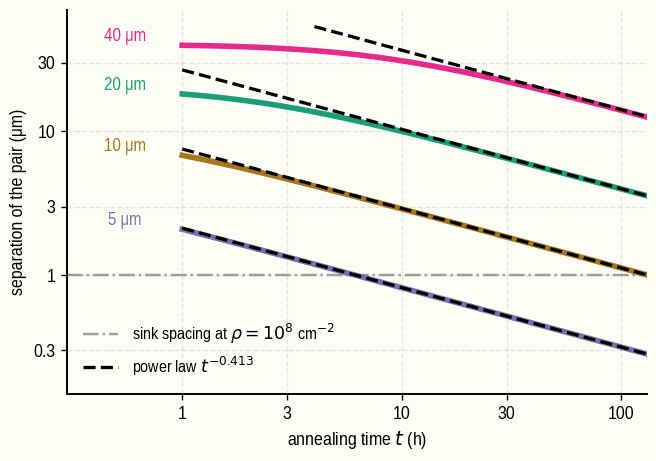

The curves are computed for a model diffusion couple of elements A and B, not a particular alloy. The ratio $D_A/D_B$ of their intrinsic diffusivities falls as the fraction of A rises, and in such a couple the drifting lattice draws inert markers together. Each label gives a pair's spacing before the anneal, centred on the joint. No pores form.

**1. You plan anneals between 10 h and 100 h to measure the exponent $m$ in separation $\propto t^m$. Which pair follows the power law most closely while staying above the sink spacing?**

The 10 μm pair. The grey line marks the typical distance between dislocations that absorb vacancies, and below it a smooth lattice velocity has no clear meaning. Follow the blue curve to its crossing with that line: the 5 μm pair is lost before your first measurement. The olive curve lies almost on its dashes throughout your window and meets the grey line only near the right edge.

**2. Your microscope measures each separation to ±0.3 μm, and you can afford two couples, one stopped at 10 h and one at 100 h. Is 10 μm still the best choice?**

No, choose 20 μm. Over one decade in time, $m=\log_{10}(w_{100}/w_{10})$, where $w_{10}$ and $w_{100}$ are the two separations. The random error is therefore the combined relative error of the two readings divided by $\ln 10$.

- **10 μm:** the separations are about 2.9 and 1.1 μm, giving an uncertainty of 0.13 in $m$.
- **20 μm:** they are about 10 and 4.0 μm, giving 0.035. The slight gap below the dashes at 10 h makes the slope −0.40 instead of −0.413, a much smaller error.
- **40 μm:** the uncertainty is only 0.01, but the magenta curve is still bending at 10 h. Its mean slope is about −0.35, wrong by roughly 0.07.

The best pair accepts a little curvature in exchange for a separation that can be measured well.

**3. Now you can afford only one anneal. Can it still give the exponent?**

Yes, if the couple contains two pairs with different starting spacings. Until diffusion reaches the ends of the couple, the starting spacing $w_0$ can enter only through $t/w_0^2$, apart from an overall factor $w_0$. A late-time law $t^m$ must then be

$$w\propto w_0^{\,1-2m}\,t^m .$$

The vertical distance between two curves thus contains the same exponent as their slope. Use the 20 and 40 μm pairs and stop at the right edge, 130 h, where both have joined their dashes. Divide the magenta separation by the teal one. The ratio is about 3.5, so

$$m=\frac{1-\log_2 3.5}{2}\approx-0.40 .$$

With the same microscope the uncertainty is about 0.06, larger than with two anneals. In return, furnace drift cancels if it changes all diffusivities by a common factor, because both pairs have had the same thermal history.

**4. You can choose metal with a dislocation density of $10^8$, $10^7$ or $10^6$ cm⁻². Which should you buy for this measurement?**

Take $10^8$ cm⁻², provided that the density survives the anneal; it is at the high end for a metal held near 1300 K. The sink spacing is about $1/\sqrt{\rho}$, where $\rho$ is the dislocation density, so each tenfold drop in density raises the grey line by a factor of $\sqrt{10}$.

At $10^7$ cm⁻² the line moves to 3.2 μm, just above the grid line at 3. The 20 μm pair still clears it up to the right edge, but narrowly. At $10^6$ cm⁻² it moves to 10 μm, and only the magenta curve stays above it through the whole 10–100 h window.

Switching to the 40 μm pair does not repair the experiment. Where sinks are sparse, excess vacancies build up, and their own diffusion smooths the lattice velocity over about one sink spacing. This changes the exponent you are after, that of a pair close together: a rough estimate of its mean between 10 and 100 h is −0.39 at $10^7$ cm⁻² and −0.30 at $10^6$ cm⁻², instead of −0.41. Nor could the 40 μm pair show this change cleanly, because curvature alone already brings its mean slope to −0.35. The carefully annealed, low-dislocation crystal is therefore the poorest choice here: it weakens the bunching you set out to measure.